# SO(4) symmetry of the Hubbard model and its pair mode at Q

**Conventions.** I work on a finite lattice of $L$ sites with one orbital per site. It is bipartite: every bond joins a site of sublattice $A$ to a site of sublattice $B$. I set $s_i=+1$ on $A$ and $s_i=-1$ on $B$. The hopping $t>0$ is real, and

$$H=-t\sum_{\langle ij\rangle}K_{ij}+U\sum_i n_{i\uparrow}n_{i\downarrow}-\mu N,\qquad K_{ij}=\sum_\sigma\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right).$$

All energies are those of this $H$, so they include the term $-\mu N$. The spin operators are dimensionless:

$$S^+=\sum_i c^\dagger_{i\uparrow}c_{i\downarrow},\qquad S^-=(S^+)^\dagger,\qquad S_z=\tfrac12(N_\uparrow-N_\downarrow).$$

A multiplet is labelled $(S,\eta)$, spin first and pseudospin second, and has $(2S+1)(2\eta+1)$ states.

## Problem 1. Two commuting SU(2) algebras

Let $P_i^\dagger=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}$ create a pair on site $i$, and define

$$\eta^+=\sum_i s_iP_i^\dagger,\qquad \eta^-=(\eta^+)^\dagger,\qquad \eta_z=\tfrac12(N-L).$$

Show that these operators form an SU(2) algebra, and that it commutes with the spin algebra.

**Solution.** Pair operators on different sites commute, so I need one site at a time. The sign enters as $s_i^2=1$. On a single site I let $[P^\dagger,P]$ act on the four states:

- On the empty site, $P^\dagger P$ gives 0 and $PP^\dagger$ gives 1, so the commutator is $-1$.
- On a singly occupied site both products vanish, so it is 0.
- On the doubly occupied site $P^\dagger P$ gives 1 and $PP^\dagger$ gives 0, so it is $+1$.

In all cases $[P^\dagger,P]=n_\uparrow+n_\downarrow-1$. Summing over sites,

$$[\eta^+,\eta^-]=N-L=2\eta_z .$$

The operator $\eta^+$ adds two electrons, so $[N,\eta^+]=2\eta^+$ and therefore $[\eta_z,\eta^+]=\eta^+$. These are the SU(2) relations.

For the spin algebra I use $[S^+,c^\dagger_{i\downarrow}]=c^\dagger_{i\uparrow}$ and $[S^+,c^\dagger_{i\uparrow}]=0$. Then

$$[S^+,P_i^\dagger]=c^\dagger_{i\uparrow}c^\dagger_{i\uparrow}=0 .$$

In the same way $[S^-,P_i^\dagger]=c^\dagger_{i\downarrow}c^\dagger_{i\downarrow}=0$. The pair has one electron of each spin, so $[S_z,P_i^\dagger]=0$ as well. All spin components thus commute with $\eta^+$. Taking adjoints, they commute with $\eta^-$, and by the Jacobi identity with $\eta_z=\frac12[\eta^+,\eta^-]$. The two algebras commute.

## Problem 2. What the Hamiltonian does to a pair

Find $[H,\eta^+]$. Identify the chemical potential at which pseudospin is conserved, and describe the spectrum away from it.

**Solution.** I start with one bond. From $[c^\dagger_{j\sigma}c_{i\sigma},c^\dagger_{i\sigma}]=c^\dagger_{j\sigma}$ I get

$$[K_{ij},P_i^\dagger]=c^\dagger_{j\uparrow}c^\dagger_{i\downarrow}+c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}\equiv B_{ij}^\dagger .$$

The right side is unchanged when $i$ and $j$ are exchanged, so $[K_{ij},P_j^\dagger]=B_{ij}^\dagger$ too. Hence

$$[K_{ij},\,s_iP_i^\dagger+s_jP_j^\dagger]=(s_i+s_j)B_{ij}^\dagger=0,$$

because the ends of a bond carry opposite signs. This is where the bipartite lattice enters.

For the repulsion, $n_{i\uparrow}n_{i\downarrow}P_i^\dagger=P_i^\dagger$, since the pair operator leaves the site doubly occupied. In the other order $P_i^\dagger n_{i\uparrow}n_{i\downarrow}=0$. The commutator with the interaction is therefore $U\eta^+$. The chemical potential contributes $-2\mu\eta^+$. Together,

$$[H,\eta^+]=(U-2\mu)\,\eta^+ .$$

At $\mu=U/2$ the right side vanishes. The adjoint relation gives $[H,\eta^-]=0$ there, and $\eta_z$ is conserved because $N$ is. Hopping, repulsion and particle number are all invariant under spin rotations, so spin is conserved for every $\mu$. At $\mu=U/2$ both SU(2) algebras commute with $H$.

For other $\mu$ I write $N=2\eta_z+L$ and separate the symmetric Hamiltonian $H_{\rm s}=H|_{\mu=U/2}$:

$$H=H_{\rm s}+(U-2\mu)\,\eta_z+\left(\tfrac U2-\mu\right)L .$$

The detuning acts on pseudospin as a field along $z$ acts on spin. Each multiplet of $H_{\rm s}$ splits into equidistant levels with spacing $|U-2\mu|$, and its states remain eigenstates.

## Problem 3. Which group is it?

Two commuting SU(2) algebras could generate $SU(2)\times SU(2)$ or a quotient of it. Decide which group acts on the Fock space when $L$ is even.

**Solution.** I add the two diagonal generators:

$$S_z+\eta_z=\tfrac12(N_\uparrow-N_\downarrow)+\tfrac12(N_\uparrow+N_\downarrow-L)=N_\uparrow-\tfrac L2 .$$

For even $L$ this is an integer in every basis state. So $S+\eta$ is an integer in every multiplet: both labels are integers or both are half-odd. A simultaneous rotation by $2\pi$ in spin and pseudospin acts as

$$e^{2\pi i(S_z+\eta_z)}=(-1)^L=1 .$$

The element $(-1,-1)$ of $SU(2)\times SU(2)$ is therefore represented by the identity.

I still have to show that no further element is lost. On one site the states $\uparrow,\downarrow$ form $(\frac12,0)$, and the empty and doubly occupied states form $(0,\frac12)$. For even $L$ I put one site in the second doublet and couple the spins of the other $L-1$ singly occupied sites to $\frac12$. This gives a multiplet $(\frac12,\frac12)$. A pair $(g,h)$ acts on it as $g\otimes h$. If $g\otimes h=1$, then $g=\lambda 1$ and $h=\lambda^{-1}1$, and the unit determinant requires $\lambda=\pm1$. The kernel is $\{(1,1),(-1,-1)\}$, a group $Z_2$.

To name the quotient I let $(g,h)$ act on the matrices $M=a_0+i\,\mathbf a\cdot\boldsymbol\sigma$ with real $a_0,\mathbf a$, through $M\to gMh^\dagger$. The determinant $\det M=a_0^2+\mathbf a^2$ is preserved, so this is a rotation of a real four-vector. Its kernel is the same $Z_2$. Both groups have dimension six and SO(4) is connected, so every rotation is reached:

$$\frac{SU(2)\times SU(2)}{Z_2}=SO(4).$$

For odd $L$ the double rotation acts as $-1$. The Fock space then contains both $(\frac12,0)$, with all sites singly occupied, and $(0,\frac12)$, with none. An element that is trivial on both has $g=h=1$, so the group is the full $SU(2)\times SU(2)$.

## Problem 4. The dimer, multiplet by multiplet

Decompose the 16 states of two sites joined by one bond, and find the energy of every multiplet at $\mu=U/2$.

**Solution.** The generators are sums of site operators that commute between sites, so multiplets combine by the usual addition of angular momenta:

$$\left[(\tfrac12,0)+(0,\tfrac12)\right]^{2}=2\,(\tfrac12,\tfrac12)+(1,0)+(0,1)+2\,(0,0).$$

The count is $2\cdot4+3+3+2=16$.

One state per multiplet suffices for the energies.

- **(1,0).** I take two parallel spins. The Pauli principle blocks the hopping, and $E=-2\mu=-U$.
- **(0,1).** I take the vacuum, with $E=0$.
- **(½,½).** I take one electron in the bonding or antibonding orbital, with $E=\mp t-U/2$. Each sign belongs to one of the two multiplets.
- **(0,0).** The two states are $|s\rangle=B_{12}^\dagger|{\rm vac}\rangle/\sqrt2$ and $|d\rangle=(P_1^\dagger+P_2^\dagger)|{\rm vac}\rangle/\sqrt2$. The first is the spin singlet of two singly occupied sites. The second obeys $\eta^-|d\rangle=0$, because $s_1+s_2=0$; it has $\eta_z=0$, hence $\eta=0$.

The bond commutator of Problem 2 gives $K_{12}|d\rangle=2|s\rangle$. In the basis $(|s\rangle,|d\rangle)$,

$$H=\begin{pmatrix}-U&-2t\\-2t&0\end{pmatrix},\qquad E_\pm=-\frac U2\pm\sqrt{\frac{U^2}{4}+4t^2}.$$

For numbers I use a model with the assumed values $t$ = 0.3 eV and $U$ = 2.4 eV.

| Multiplet | States | Energy | Value (eV) |
|---|---|---|---|
| (0,0) | 1 | $E_-$ | −2.54 |
| (1,0) | 3 | $-U$ | −2.40 |
| (½,½) | 4 | $-t-U/2$ | −1.50 |
| (½,½) | 4 | $t-U/2$ | −0.900 |
| (0,1) | 3 | $0$ | 0 |
| (0,0) | 1 | $E_+$ | 0.142 |

The triplet (0,1) contains the vacuum, the state $(P_1^\dagger-P_2^\dagger)|{\rm vac}\rangle/\sqrt2$ and the completely filled dimer. They have zero, two and four electrons and the same energy. Spin symmetry alone does not require this degeneracy; pseudospin does.

The energies of the six dimer multiplets at $\mu=U/2$ are plotted against $U$, with $t$ = 0.3 eV held fixed. At $U=2t$, which is 0.600 eV, (1,0) crosses the lower (½,½) and (0,1) crosses the upper one. For larger $U$ the singlet $E_-$ approaches (1,0) from below and $E_+$ approaches (0,1) from above, while the two (½,½) levels stay between them, a constant $2t$ apart.

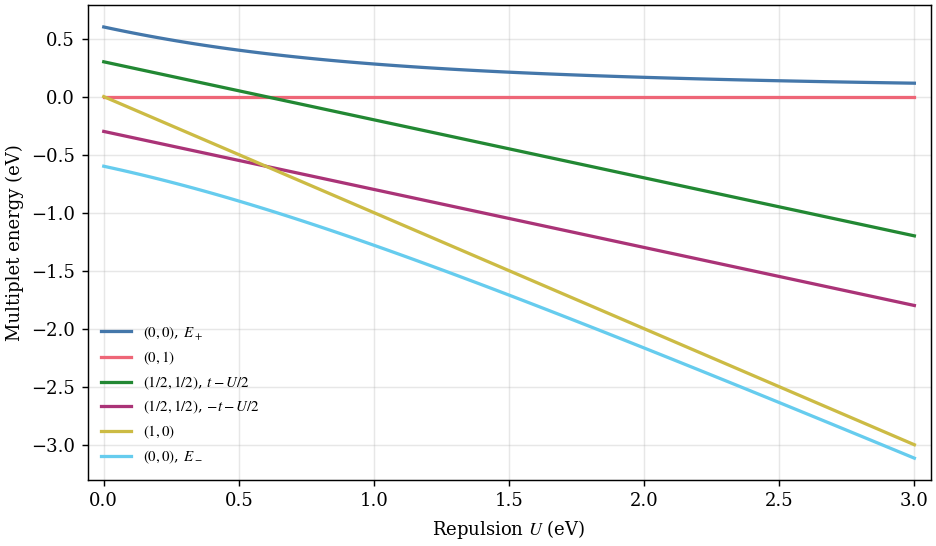

## Problem 5. Counting multiplets on a larger lattice

Find the number $D(S,\eta)$ of multiplets $(S,\eta)$ for any $L$, and apply it to a square plaquette of four sites.

**Solution.** I count states with given $S_z=m$ and $\eta_z=m'$. They have $N_\uparrow=L/2+m'+m$ and $N_\downarrow=L/2+m'-m$. With

$$b(k)=\binom{L}{L/2+k},$$

taken as zero when $L/2+k$ lies outside $0,\dots,L$, their number is

$$W(m,m')=b(m'+m)\,b(m'-m).$$

For $m,m'\ge0$, a multiplet $(S',\eta')$ contributes one such state if $S'-m$ and $\eta'-m'$ are non-negative integers, and none otherwise. Hence $W(m,m')$ is the sum of $D(S',\eta')$ over these labels. Taking a difference in each label isolates one term:

$$D(S,\eta)=W(S,\eta)-W(S+1,\eta)-W(S,\eta+1)+W(S+1,\eta+1).$$

Written out,

$$\begin{aligned}D(S,\eta)={}&b(\eta+S)\,b(\eta-S)-b(\eta+S+1)\,b(\eta-S-1)\\&-b(\eta+S+1)\,b(\eta-S+1)+b(\eta+S+2)\,b(\eta-S).\end{aligned}$$

Since $b(k)=b(-k)$, the result is symmetric under exchange of $S$ and $\eta$. For $L=2$ it returns the dimer list. For $L=4$ I find:

| Multiplets | Number of each | States in each |
|---|---|---|
| (0,0) | 10 | 1 |
| (½,½) | 16 | 4 |
| (1,0) and (0,1) | 9 | 3 |
| (1,1) | 6 | 9 |
| (3/2,½) and (½,3/2) | 4 | 8 |
| (2,0) and (0,2) | 1 | 5 |

The states add up to 256, which equals $4^4$.

For every $L$ the formula gives $D(0,L/2)=1$. This multiplet is the tower built on the vacuum. By Problem 2, the state $(\eta^+)^n|{\rm vac}\rangle$ with $0\le n\le L$ is an eigenstate of $H$ with energy $n(U-2\mu)$, whatever the ratio $U/t$.

## Problem 6. The pair mode and its weight

Let $|0\rangle$ be a ground state of $H$ with definite $N$, at $\mu<U/2$. Find the spectrum created by $\eta^+$,

$$A(\epsilon)=\sum_n|\langle n|\eta^+|0\rangle|^2\,\delta\!\left(\epsilon-(E_n-E_0)\right).$$

**Solution.** The position follows from the commutator:

$$H\eta^+|0\rangle=(E_0+U-2\mu)\,\eta^+|0\rangle .$$

If $\eta^+|0\rangle$ is not zero, it is an eigenstate. All its weight then sits at the one energy $U-2\mu>0$.

For the weight I first look at $\eta^-|0\rangle$. The adjoint commutator says that it would have energy $E_0-(U-2\mu)$, below the ground state. That is impossible, so $\eta^-|0\rangle=0$. The ground state is the lowest state of its pseudospin multiplet:

$$\eta=-\eta_z=\tfrac12(L-N),$$

which also shows $N\le L$. The norm is now

$$\langle0|\eta^-\eta^+|0\rangle=\langle0|[\eta^-,\eta^+]|0\rangle=-2\langle\eta_z\rangle=L-N .$$

With the hole doping $x=1-N/L$, the result per site is

$$\frac{A(\epsilon)}{L}=x\,\delta\!\left(\epsilon-(U-2\mu)\right).$$

At half filling $x=0$, and $\eta^+$ annihilates the ground state: there is no mode. Each hole adds one unit to the total weight.

**Check on the dimer.** At $\mu=0$ and the assumed $t$ and $U$ of Problem 4, the ground state has one electron in the bonding orbital, with energy $-t$. Applying $\eta^+$ gives a three-electron state of energy $U-t$ and norm 1. The energy difference is $U$ and the weight is $L-N=1$, as the formula requires.

**Electron doping.** For $\mu>U/2$ the roles of $\eta^+$ and $\eta^-$ are exchanged. Now $\eta^+|0\rangle=0$, and $\eta^-$ removes a pair at energy $2\mu-U$ with weight $N-L$.

**Finite temperature.** The commutator fixes the time dependence as an operator statement, $\eta^-(\tau)=e^{-i(U-2\mu)\tau/\hbar}\eta^-$. In a grand-canonical thermal state,

$$\langle[\eta^-(\tau),\eta^+]\rangle=(L-\langle N\rangle)\,e^{-i(U-2\mu)\tau/\hbar}.$$

The response therefore keeps a single frequency at every temperature, and its amplitude is set by the mean doping.

## Problem 7. The square lattice, from half filling to a doped state

Take a periodic square lattice with lattice constant $a$ and an even number of sites, at least four, along each side. Show that the mode carries momentum $\mathbf Q=(\pi/a,\pi/a)$. Then choose $\mu$ so that the ground state is provably doped, and give the mode energy and a bound on its weight. Assume $U\ge0$.

**Solution.** The even sides keep the lattice bipartite across the periodic boundary. The sublattice sign is $s_i=e^{i\mathbf Q\cdot\mathbf R_i}$. With $c^\dagger_{\mathbf k\sigma}=L^{-1/2}\sum_ie^{i\mathbf k\cdot\mathbf R_i}c^\dagger_{i\sigma}$,

$$\eta^+=\sum_i e^{i\mathbf Q\cdot\mathbf R_i}c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}=\sum_{\mathbf k}c^\dagger_{\mathbf k\uparrow}c^\dagger_{\mathbf Q-\mathbf k\downarrow}.$$

Every term adds the total momentum $\mathbf Q$. The band energy is $\varepsilon_{\mathbf k}=-2t(\cos k_xa+\cos k_ya)$, and it obeys

$$\varepsilon_{\mathbf k}+\varepsilon_{\mathbf Q-\mathbf k}=0 .$$

Each pair in the sum has zero total band energy. This is the momentum-space form of the cancellation on a bond, and it explains why $t$ is absent from $U-2\mu$.

Next I need a chemical potential that guarantees doping. I take $-4t<\mu<-2t$ and bound the ground-state energy from both sides.

*From above.* One electron at $\mathbf k=0$ has energy $-4t-\mu<0$. So $E_0<0$, and the vacuum, which has energy zero, is not a ground state.

*From below.* The repulsion is non-negative. The hopping energy is lowest when every negative level is filled with both spins. Because $\sum_{\mathbf k}\varepsilon_{\mathbf k}=0$, that minimum equals $-\sum_{\mathbf k}|\varepsilon_{\mathbf k}|$. The trace of the squared hopping matrix gives $\sum_{\mathbf k}\varepsilon_{\mathbf k}^2=4t^2L$, since each site has four distinct neighbours. The Cauchy–Schwarz inequality then yields $\sum_{\mathbf k}|\varepsilon_{\mathbf k}|\le2tL$. For a ground state with $N$ electrons,

$$0>E_0\ge-2tL+|\mu|N .$$

It follows that $0<N/L<2t/|\mu|$, or

$$1-\frac{2t}{|\mu|}<x<1 .$$

The lower bound is positive in the chosen window, so the ground state is hole-doped for every $U\ge0$.

I keep the assumed $t$ = 0.3 eV and $U$ = 2.4 eV, and add the assumed chemical potential $\mu$ = −0.9 eV, which lies in the window. The pair mode sits at momentum $\mathbf Q$ and energy

$$U-2\mu=U+2|\mu|,$$

which is 4.20 eV. Its weight per site equals $x$ and is larger than 0.333. The energy is the same on every lattice of the stated kind, while the size and the interaction can change the weight through $x$.

At half filling, with $\mu<U/2$, the ground state is a pseudospin singlet and the line is absent. Doping turns the ground state into the lowest member of a multiplet with $\eta=xL/2$, and the next member, one pair higher, is the sharp mode at $\mathbf Q$:

$$\frac{A(\epsilon)}L=x\,\delta\!\left(\epsilon-(U-2\mu)\right).$$